Mean time saved by terminating a word write when its last bit has switched

STATEMENT

N bits of a magnetic memory word are reversed in parallel by spin torque. Each bit is still unswitched at time t ≥ 0 with probability

p(t) = 1 − exp[−c exp(−2t/τ)],  c = 4Δ,

where Δ is the thermal stability factor and τ the growth time of the magnetisation angle. Let ε be the error probability of one bit under a pulse of fixed length, and put λ = −ln(1 − ε). Let γ = 0.5772 (rounded) be Euler's constant and E₁(x) = ∫ₓ^∞ (exp(−u)/u) du the exponential integral. Then:

(a) Ideal termination ends the write after the mean time
⟨T_N⟩ = (τ/2) [ln(Nc) + γ + E₁(Nc)].

(b) The fixed pulse has the length
t_p = (τ/2) ln(c/λ).

(c) The mean time saved is
S = t_p − ⟨T_N⟩ = (τ/2) [ln(1/λ) − ln N − γ − E₁(Nc)].

For Nc ≫ 1 and ε ≪ 1 these become
⟨T_N⟩ ≈ (τ/2) [ln(Nc) + γ],
t_p ≈ (τ/2) ln(c/ε),
S ≈ (τ/2) [ln(1/ε) − ln N − γ].

The factor c has dropped out of the last line. At fixed τ, ε and N, a larger stability factor lengthens both writes by the same amount and leaves the approximate saving unchanged.

PREMISES AND CONVENTIONS

1. Each bit is a single macrospin with a uniaxial energy barrier E_b. Its polar angle θ is measured from the initial easy direction, and Δ = E_b/(k_B T), with k_B the Boltzmann constant and T the temperature.

2. Before the pulse the bit is in thermal equilibrium in its initial well, and Δ ≫ 1. The leading form of the angular distribution for large Δ is used.

3. From t = 0 the polar angle obeys dθ/dt = sin θ/τ. This is the action of a damping-like spin torque alone; the anisotropy torque and the thermal field are left out during the pulse.

4. A bit counts as switched once θ reaches π/2. A bit that starts at or beyond π/2 has switching time zero.

5. The N bits are those that must change state. They are statistically independent and share the same c and τ.

6. Ideal termination stops the write of the whole word at the instant the last of the N bits switches, with no detection delay. The fixed pulse is chosen in advance so that each bit fails with probability ε, where 0 < λ < c.

PROOF

Step 1. Growth of the angle.
Define a = 2 tan(θ/2). Then da/dθ = 1/cos²(θ/2), and premise 3 gives

da/dt = sin θ/[τ cos²(θ/2)] = 2 tan(θ/2)/τ = a/τ,

because sin θ = 2 sin(θ/2) cos(θ/2). Hence a(t) = a₀ exp(t/τ). The switching angle θ = π/2 corresponds to a = 2.

Step 2. Distribution of the starting value.
The Boltzmann weight in the initial well is exp(−Δ sin²θ) sin θ dθ. In terms of a,

sin θ = a/(1 + a²/4),  dθ = da/(1 + a²/4).

The weight is therefore

exp[−Δa²/(1 + a²/4)²] a da/(1 + a²/4)².

Put a = x/√Δ. At fixed x the bracket 1 + a²/4 = 1 + x²/(4Δ) tends to 1 as Δ grows. The leading form, normalised on 0 < a < ∞, is 2Δa exp(−Δa²) da. Integration from a to infinity gives

P(a₀ ≥ a) = exp(−Δa²).

Step 3. Switching law of one bit.
A bit has switched by time t if a₀ exp(t/τ) ≥ 2, that is, if a₀ ≥ 2 exp(−t/τ). Step 2 then gives the distribution function of the switching time,

F(t) = exp[−4Δ exp(−2t/τ)] = exp[−c exp(−2t/τ)],  c = 4Δ.

The unswitched probability is p(t) = 1 − F(t), as stated. At t = 0 the function has the value F(0) = exp(−c), which is the weight of the bits with switching time zero.

Step 4. Switching law of the word.
Let T_N be the largest of the N switching times. It is at most t exactly when every bit has switched by t. Independence turns this into a product:

P(T_N ≤ t) = F(t)^N = exp[−Nc exp(−2t/τ)].

The word thus follows the law of one bit with c replaced by Nc. With z = 2t/τ − ln(Nc) the right side is exp[−exp(−z)], the Gumbel form of extreme-value statistics, here cut off at z = −ln(Nc) because t ≥ 0.

Step 5. Mean as an integral.
For a non-negative random time the mean is the integral of the probability that the time exceeds t:

⟨T_N⟩ = ∫₀^∞ {1 − exp[−Nc exp(−2t/τ)]} dt.

Substitute u = Nc exp(−2t/τ), so that dt = −(τ/2) du/u. The limits t = 0 and t = ∞ become u = Nc and u = 0. Therefore

⟨T_N⟩ = (τ/2) J(Nc),  J(X) = ∫₀^X [1 − exp(−u)]/u du.

Step 6. Evaluation of J.
Integrate by parts with ln u as the integral of 1/u. The boundary term at u = 0 vanishes, since 1 − exp(−u) behaves as u there and u ln u → 0. This leaves

J(X) = [1 − exp(−X)] ln X − ∫₀^X exp(−u) ln u du.

The integral over the full half-line is ∫₀^∞ exp(−u) ln u du = Γ′(1) = −γ. A second integration by parts gives the part beyond X:

∫_X^∞ exp(−u) ln u du = exp(−X) ln X + E₁(X).

Subtracting the two,

−∫₀^X exp(−u) ln u du = γ + exp(−X) ln X + E₁(X).

The terms with exp(−X) ln X cancel in J, and

J(X) = ln X + γ + E₁(X).

With X = Nc this proves (a).

Step 7. Fixed pulse.
The condition p(t_p) = ε reads exp[−c exp(−2t_p/τ)] = 1 − ε. Taking the logarithm gives c exp(−2t_p/τ) = λ, and a second logarithm gives (b). The condition λ < c makes t_p positive.

Step 8. Difference.
Subtracting (a) from (b),

S = (τ/2) [ln c − ln λ − ln N − ln c − γ − E₁(Nc)].

The two terms ln c cancel, which proves (c).

Step 9. Error of the short forms.
In E₁(X) the factor 1/u is smaller than 1/X for u > X, so 0 < E₁(X) < exp(−X)/X. Further, λ = ∫₀^ε dx/(1 − x), whose integrand lies between 1 and 1/(1 − ε). Hence ε < λ < ε/(1 − ε), and 0 < ln(λ/ε) < −ln(1 − ε) = λ. The short form of S therefore exceeds the full form by a positive amount smaller than

(τ/2) [λ + exp(−Nc)/(Nc)].

This bound tends to zero for ε → 0 and Nc → ∞, which justifies the short forms. ∎

CONSEQUENCES

Sign of the saving. The short form of S is positive if Nε < exp(−γ) = 0.561. For larger Nε it is zero or negative: the fixed pulse then ends no later than the mean completion time, and it does so by leaving words unfinished.

Word error. Under the fixed pulse a word is incomplete with probability W = 1 − (1 − ε)^N, so that Nλ = −ln(1 − W). Inserting this in (c) gives

S = (τ/2) {−ln[−ln(1 − W)] − γ − E₁(Nc)}.

If W is prescribed instead of ε, the word length enters the saving through E₁(Nc) alone.

Termination with a time limit. Statement (a) lets the write run until the last bit has switched, however long this takes. Suppose instead that the write also stops at t_p if the word is still incomplete. It then has the same word error W as the fixed pulse. Its mean saving is the integral of P(T_N ≤ t) from 0 to t_p. The substitution of Step 5 turns the limits into u = Nc and u = Nλ, so

S_lim = (τ/2) ∫ from Nλ to Nc of exp(−u)/u du = (τ/2) [E₁(Nλ) − E₁(Nc)].

By Step 6 the difference from (c) is S_lim − S = (τ/2) J(Nλ). Since 0 < [1 − exp(−u)]/u < 1 for u > 0, this difference lies between 0 and (τ/2)Nλ. For Nλ ≪ 1 the equal-error comparison thus gives the same saving to leading order.

NUMERICAL ILLUSTRATION: A MODEL CELL AT 77 K

Take words with N = 64 bits to be reversed and a fixed-pulse bit error ε = 10⁻⁶. The model cell has an assumed barrier E_b = 1.5 eV and an assumed growth time τ = 1 ns. Both are assumed to be the same at 77 K and at the comparison temperature of 300 K. The results are those of this model. The E₁(Nc) terms are dropped; by Step 9 each is smaller than exp(−Nc)/(Nc), with Nc = 5.79 × 10⁴ at 77 K and 1.49 × 10⁴ at 300 K.

Stability factor and c:
At 77 K, Δ = E_b/(k_B T) = 226 and c = 4Δ = 904.
At 300 K, Δ = 58.0 and c = 232.

Fixed pulse, t_p = (τ/2) ln(c/λ):
10.3 ns at 77 K and 9.63 ns at 300 K.

Ideal termination, ⟨T_N⟩ = (τ/2) [ln(Nc) + γ]:
5.77 ns at 77 K and 5.09 ns at 300 K.

Mean saving, S = (τ/2) [ln(1/λ) − ln N − γ]:
4.54 ns at both temperatures.

Cooling raises c by the ratio of the temperatures and so lengthens both writes by (τ/2) ln(300/77) = 0.680 ns. The saving stays the same, while its share of the fixed pulse falls from 47.1 % at 300 K to 44.0 % at 77 K.

The plot below shows the fixed pulse t_p and the mean time ⟨T_N⟩ against the word length N at both temperatures, with ε = 10⁻⁶, E_b = 1.5 eV and τ = 1 ns held fixed. At a given N the gap between the two writes, which is the saving S, is the same at 77 K and 300 K. It shrinks as N grows and closes at N = 5.61 × 10⁵ for both temperatures.

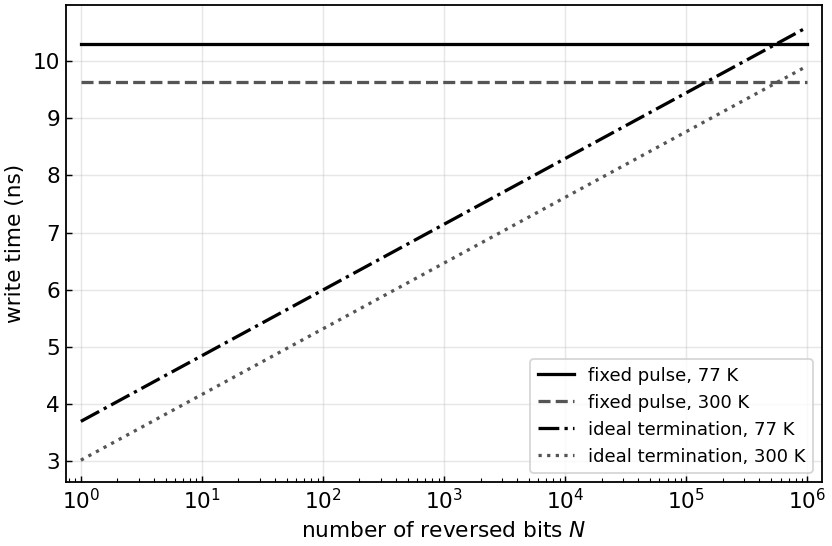

The fixed pulse leaves a word incomplete with probability W = 6.40 × 10⁻⁵. Termination with the time limit t_p has this same word error, and its mean saving differs from S by less than (τ/2)Nλ = 0.0320 ps.